\section{Substrate correction to the differential three-omega film resistance}

\subsection{Premises and conventions}

A straight metal strip of width $2b$ and length $l$ lies on the surface $z=0$ of a sample; $z$ points into the sample and $x$ runs across the strip. The strip serves as heater and thermometer. The following premises define the model.
\begin{enumerate}
\item The temperature field does not depend on the coordinate along the strip.
\item The strip has no heat capacity, and its power enters the sample uniformly over $|x|<b$. No heat leaves the remaining surface.
\item The film fills $0<z<t$. Its principal conductivities are $k_x$ in the plane and $k_z$ across it, and its heat capacity per volume is $C_f$.
\item The substrate fills $z>t$. It is isotropic, with conductivity $k_s$ and heat capacity per volume $C_s$.
\item Temperature and normal heat flux are continuous at the film--substrate interface, and the strip adheres without thermal resistance.
\item A reference sample carries the same strip, with the same power, directly on the same substrate.
\end{enumerate}

The current $I_0\cos\omega\tau$, with $\tau$ the time, produces a heating power whose oscillating part is $P\cos\Omega\tau$, where $\Omega=2\omega$. The amplitude $P$ is held fixed. Oscillating temperatures are written as $\mathrm{Re}[\theta(x,z)\,e^{i\Omega\tau}]$, and $\bar\theta$ is the complex amplitude averaged over the strip width.

Let the strip resistance be $R_0(1+a\,\delta T)$, with $\delta T$ the mean temperature change. The product of current and oscillating resistance contains
\begin{equation}
I_0R_0a|\bar\theta|\cos\omega\tau\,\cos(2\omega\tau+\varphi)
=\tfrac12 I_0R_0a|\bar\theta|\left[\cos(3\omega\tau+\varphi)+\cos(\omega\tau+\varphi)\right],
\end{equation}
so the third harmonic of the voltage yields the amplitude and phase of $\bar\theta$. The differential film resistance, referred to the heater area, is defined by
\begin{equation}
R_d=\frac{2bl}{P}\left(\bar\theta_{\text{film}}-\bar\theta_{\text{ref}}\right).
\label{eq:def}
\end{equation}
One-dimensional conduction through a film without heat capacity would give $R_d=t/k_z$. The task is to find $R_d$ to first order in $t$ when heat also spreads sideways.

\subsection{Mean heater temperature from the surface impedance}

The surface flux is $P/(2bl)$ for $|x|<b$ and zero elsewhere. Its Fourier transform is
\begin{equation}
\hat q(\lambda)=\int_{-b}^{b}\frac{P}{2bl}\,e^{-i\lambda x}\,dx=\frac{P}{l}\,\frac{\sin\lambda b}{\lambda b}.
\end{equation}
The layers are uniform in $x$ and the heat equation is linear, so each Fourier component of the surface temperature is proportional to the same component of the flux: $\hat\theta(\lambda,0)=Z(\lambda)\hat q(\lambda)$. The function $Z$ is the surface impedance. The inverse transform, averaged over the strip, contains the factor
\begin{equation}
\frac1{2b}\int_{-b}^{b}e^{i\lambda x}\,dx=\frac{\sin\lambda b}{\lambda b}.
\end{equation}
Since $Z$ is even in $\lambda$,
\begin{equation}
\bar\theta=\frac{P}{\pi l}\int_0^\infty Z(\lambda)\,\frac{\sin^2\lambda b}{(\lambda b)^2}\,d\lambda .
\label{eq:mean}
\end{equation}
For $\Omega>0$ the impedances found below are finite at $\lambda=0$ and fall as $1/\lambda$ at large $\lambda$. The integrals therefore converge absolutely, which justifies the exchange of averaging and inverse transform.

\subsection{Impedance of the film on its substrate}

In the substrate the transformed heat equation is $\hat\theta''=\gamma_s^2\hat\theta$, with $\gamma_s^2=\lambda^2+i\Omega C_s/k_s$ and $\mathrm{Re}\,\gamma_s>0$. The solution that decays with depth is proportional to $e^{-\gamma_s(z-t)}$. Its downward flux at $z=t$ is $Y_s\hat\theta(t)$, where
\begin{equation}
Y_s=k_s\gamma_s,\qquad Y_s^2=k_s\left(k_s\lambda^2+i\Omega C_s\right).
\end{equation}
The reference sample thus has the impedance $Z_0=1/Y_s$.

In the film the equation is $k_z\hat\theta''=(k_x\lambda^2+i\Omega C_f)\hat\theta$. Define
\begin{equation}
\gamma_f^2=\frac{k_x\lambda^2+i\Omega C_f}{k_z},\qquad
Y_f=k_z\gamma_f,\qquad Y_f^2=k_z\left(k_x\lambda^2+i\Omega C_f\right),
\end{equation}
again with $\mathrm{Re}\,\gamma_f>0$. The solution that matches both temperature and flux at $z=t$ is
\begin{equation}
\hat\theta(z)=\hat\theta(t)\left[\cosh\gamma_f(t-z)+\frac{Y_s}{Y_f}\sinh\gamma_f(t-z)\right].
\end{equation}
The surface flux is $\hat q=-k_z\hat\theta'(0)=\hat\theta(t)\,[Y_f\sinh\gamma_ft+Y_s\cosh\gamma_ft]$. Division of the surface temperature by this flux gives, with $h=\tanh\gamma_ft$,
\begin{equation}
Z=\frac1{Y_f}\,\frac{Y_f+Y_sh}{Y_s+Y_fh}.
\end{equation}
Subtract $1/Y_s$ over a common denominator. The terms $Y_fY_s$ cancel, and
\begin{equation}
Z-Z_0=\frac{h\,(Y_s^2-Y_f^2)}{Y_fY_s(Y_s+Y_fh)}
=\frac{t}{k_z}\left(1-\frac{Y_f^2}{Y_s^2}\right)
\frac{h/(\gamma_ft)}{1+(Y_f/Y_s)\,h}.
\label{eq:diffZ}
\end{equation}
No expansion in $t$ has been made so far.

\subsection{First order in the film thickness}

At fixed $\lambda$ the last fraction in \eqref{eq:diffZ} tends to 1 as $t\to0$. The integral over $\lambda$ also contains values with $\lambda t$ of order one or larger, so convergence at fixed $\lambda$ does not by itself justify taking the limit under the integral. A bound independent of $\lambda$ and $t$, together with an integrable weight, is sufficient.

Both $\gamma_f$ and $\gamma_s$ have phases between 0 and $\pi/4$. Write $\gamma_ft=p+ir$ with $0\le r\le p$ and $p>0$. Then
\begin{equation}
h=\frac{\sinh2p+i\sin2r}{\cosh2p+\cos2r},\qquad |\sin2r|\le2r\le2p\le\sinh2p .
\end{equation}
Hence the phase of $h$ lies between $-\pi/4$ and $\pi/4$, as does that of $Y_f/Y_s$. Their product has a nonnegative real part, and $|1+(Y_f/Y_s)h|\ge1$.

The function $\tanh(w)/w$ is continuous in the closed sector $0\le\arg w\le\pi/4$, with the value 1 assigned at $w=0$. It tends to zero at infinity, so its modulus has a finite bound $M$ there. Finally,
\begin{equation}
\left|\frac{Y_f^2}{Y_s^2}\right|
=\frac{k_z}{k_s}\left|\frac{k_x\lambda^2+i\Omega C_f}{k_s\lambda^2+i\Omega C_s}\right|
\le\frac{k_z}{k_s}\max\left(\frac{k_x}{k_s},\frac{C_f}{C_s}\right).
\end{equation}
Therefore $|Z-Z_0|/t$ has a bound independent of $\lambda$, $t$ and $\Omega$. The weight $\sin^2(\lambda b)/(\lambda b)^2$ is integrable, with
\begin{equation}
\int_0^\infty\frac{\sin^2\lambda b}{(\lambda b)^2}\,d\lambda=\frac{\pi}{2b}.
\label{eq:norm}
\end{equation}
By the dominated convergence theorem the limit $t\to0$ may be taken inside the integral. Equations \eqref{eq:def}, \eqref{eq:mean} and \eqref{eq:diffZ} then give, to first order in $t$,
\begin{equation}
R_d=\frac{t}{k_z}\left[1-\frac{2b}{\pi}\int_0^\infty
\frac{\sin^2\lambda b}{(\lambda b)^2}\,\frac{Y_f^2}{Y_s^2}\,d\lambda\right].
\label{eq:first}
\end{equation}

\subsection{The integral at finite frequency}

Let $q^2=i\Omega C_s/k_s$ with $\mathrm{Re}\,q>0$. Separating the part of the ratio that does not depend on $\lambda$ gives
\begin{equation}
\frac{Y_f^2}{Y_s^2}=\frac{k_xk_z}{k_s^2}
+\frac{k_z}{k_s}\left(\frac{C_f}{C_s}-\frac{k_x}{k_s}\right)\frac{q^2}{\lambda^2+q^2}.
\label{eq:split}
\end{equation}
The first term is integrated with \eqref{eq:norm}. For the second, write the weight as an average over the separation $s$ of two points on the strip:
\begin{equation}
\frac{\sin^2\lambda b}{(\lambda b)^2}=\int_{-2b}^{2b}\frac1{2b}\left(1-\frac{|s|}{2b}\right)\cos\lambda s\,ds .
\end{equation}
With the standard integral $\int_{-\infty}^{\infty}\cos(\lambda s)/(\lambda^2+q^2)\,d\lambda=(\pi/q)e^{-q|s|}$ for $\mathrm{Re}\,q>0$, the average of the second factor becomes
\begin{align}
F(qb)&=\frac{2b}{\pi}\int_0^\infty\frac{\sin^2\lambda b}{(\lambda b)^2}\,\frac{q^2}{\lambda^2+q^2}\,d\lambda
=q\int_0^{2b}\left(1-\frac{s}{2b}\right)e^{-qs}\,ds\nonumber\\
&=1-\frac{1-e^{-2qb}}{2qb}.
\label{eq:F}
\end{align}
The exchange of integrals is allowed because the double integral converges absolutely, and the last step is one integration by parts. The first-order film resistance is
\begin{equation}
R_d=\frac{t}{k_z}\left[1-\frac{k_xk_z}{k_s^2}
-\frac{k_z}{k_s}\left(\frac{C_f}{C_s}-\frac{k_x}{k_s}\right)F(qb)\right].
\label{eq:freq}
\end{equation}

\subsection{The low-frequency result}

As $\Omega\to0$, $qb\to0$ and expansion of the exponential in \eqref{eq:F} gives $F\to0$. Thus
\begin{equation}
\boxed{\;R_d=\frac{t}{k_z}\left(1-\frac{k_xk_z}{k_s^2}\right),\qquad
\bar\theta_{\text{film}}-\bar\theta_{\text{ref}}=\frac{Pt}{2blk_z}\left(1-\frac{k_xk_z}{k_s^2}\right).\;}
\label{eq:main}
\end{equation}
For an isotropic film, $k_x=k_z=k_f$, the bracket is $1-(k_f/k_s)^2$.

Multiplying out shows the origin of the correction:
\begin{equation}
R_d=\frac{t}{k_z}-\frac{k_xt}{k_s^2}.
\label{eq:add}
\end{equation}
The first term is the series resistance across the film. The second follows from the film's lateral conduction alone. A thin sheet of lateral conductance $k_xt$ adds $k_xt\lambda^2$ to the substrate admittance $k_s\lambda$. To first order this changes the impedance by $-k_xt\lambda^2/(k_s\lambda)^2=-k_xt/k_s^2$, the same amount for every $\lambda$. The film thus adds resistance to the downward flow and widens the area through which heat enters the substrate.

Let $\kappa=\sqrt{k_xk_z}/k_s$. If $\kappa<1$, the one-dimensional formula assigns to the film the apparent conductivity
\begin{equation}
k_{\text{app}}=\frac{t}{R_d}=\frac{k_z}{1-\kappa^2},\qquad
\frac{k_{\text{app}}}{k_z}-1=\frac{\kappa^2}{1-\kappa^2}.
\label{eq:app}
\end{equation}
The error is positive and grows without bound as $\kappa\to1$. At $\kappa=1$ the differential signal vanishes, and for $\kappa>1$ it is negative. To keep the relative error below $\epsilon$, the contrast must satisfy
\begin{equation}
\frac{k_s}{\sqrt{k_xk_z}}>\sqrt{\frac{1+\epsilon}{\epsilon}}.
\label{eq:contrast}
\end{equation}

Equation \eqref{eq:add} can be solved for the cross-plane conductivity when $k_x$ is known:
\begin{equation}
k_z=\left(\frac{R_d}{t}+\frac{k_x}{k_s^2}\right)^{-1}.
\label{eq:invert}
\end{equation}
For an isotropic film it is a quadratic equation in $k_f$. The product of its roots is negative, so one root is positive:
\begin{equation}
k_f=k_s\left(\sqrt{1+\sigma^2}-\sigma\right),\qquad \sigma=\frac{k_sR_d}{2t}.
\end{equation}

\subsection{Finite thickness in the static limit}

The bound found above does not depend on $\Omega$. Hence $\Omega\to0$ may also be taken under the integral at fixed $t$. In this limit $Y_f/Y_s=\kappa$ and $\gamma_f=\lambda\sqrt{k_x/k_z}$. With $u=\lambda b$, \eqref{eq:diffZ} gives
\begin{align}
R_d&=\frac{t}{k_z}(1-\kappa^2)\,G,\qquad \delta=\frac tb\sqrt{\frac{k_x}{k_z}},\nonumber\\
G&=\frac2\pi\int_0^\infty\frac{\sin^2u}{u^2}\,\frac{\tanh\delta u}{\delta u\,(1+\kappa\tanh\delta u)}\,du .
\label{eq:G}
\end{align}
Since $\tanh(\delta u)<\delta u$ for $u>0$, $G$ is less than 1; it tends to 1 as $\delta\to0$. The small parameter of the static first-order result is therefore $t/b$ at fixed conductivities.

\subsection{Numerical illustration: an alumina film on sapphire}

Consider an alumina film of thickness 500 nm on sapphire. The substrate is modelled as isotropic, with the compiled lattice conductivity of corundum at 300 K, $k_s=$ 30 W\,m$^{-1}$\,K$^{-1}$ (Toher, 2017). The film is a model crystalline layer with assumed conductivities $k_z=$ 12 and $k_x=$ 8 W\,m$^{-1}$\,K$^{-1}$. The strip has width $2b=$ 40 $\mu$m and length $l=$ 1 mm, and the power amplitude is $P=$ 0.5 W.

The one-dimensional formula predicts an added temperature amplitude
\begin{equation}
\frac{Pt}{2blk_z}=\text{0.521 K}.
\end{equation}
The correction is $\kappa^2=$ 0.107, and \eqref{eq:main} gives
\begin{equation}
\bar\theta_{\text{film}}-\bar\theta_{\text{ref}}=\text{0.465 K},\qquad
R_d=\text{0.0372 mm}^2\,\text{K}\,\text{W}^{-1}.
\end{equation}
Interpreting this $R_d$ as $t/k_z$ would yield $k_{\text{app}}=$ 13.4 W\,m$^{-1}$\,K$^{-1}$, which is 11.9 percent above the assumed $k_z$. Equation \eqref{eq:invert} restores the assumed value. The contrast $k_s/\sqrt{k_xk_z}$ is 3.06, whereas \eqref{eq:contrast} requires more than 10.0 for an error below 1 percent.

The static integral \eqref{eq:G} gives $G=$ 0.9839, so the finite thickness lowers the added amplitude to 0.458 K. To evaluate the frequency term separately, take a current frequency $\omega/2\pi=$ 10 Hz and the assumed heat capacities $C_f=C_s=$ 3 J\,cm$^{-3}$\,K$^{-1}$. The thermal length $1/|q|$ is then 282 $\mu$m, greater than $b$. The real part of the first-order result \eqref{eq:freq} corresponds to an added in-phase amplitude of 0.458 K.

The plot below shows the static film resistance in units of $t/k_z$ against the substrate conductivity, to first order in $t$ and from the full integral \eqref{eq:G} for a thicker film of 5 $\mu$m, with $k_z=$ 12 and $k_x=$ 8 W\,m$^{-1}$\,K$^{-1}$ and the strip width $2b=$ 40 $\mu$m held fixed. The first-order curve approaches the one-dimensional value on a well-conducting substrate, and both curves change sign at $\kappa=1$, where $k_s=$ 9.80 W\,m$^{-1}$\,K$^{-1}$. Away from this point the finite thickness reduces the magnitude of the signal.

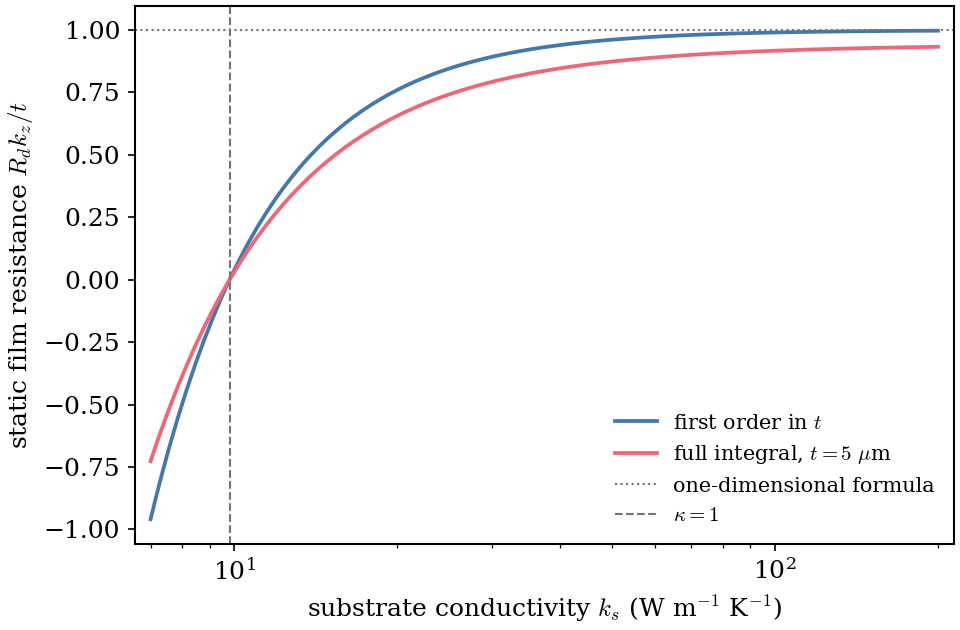

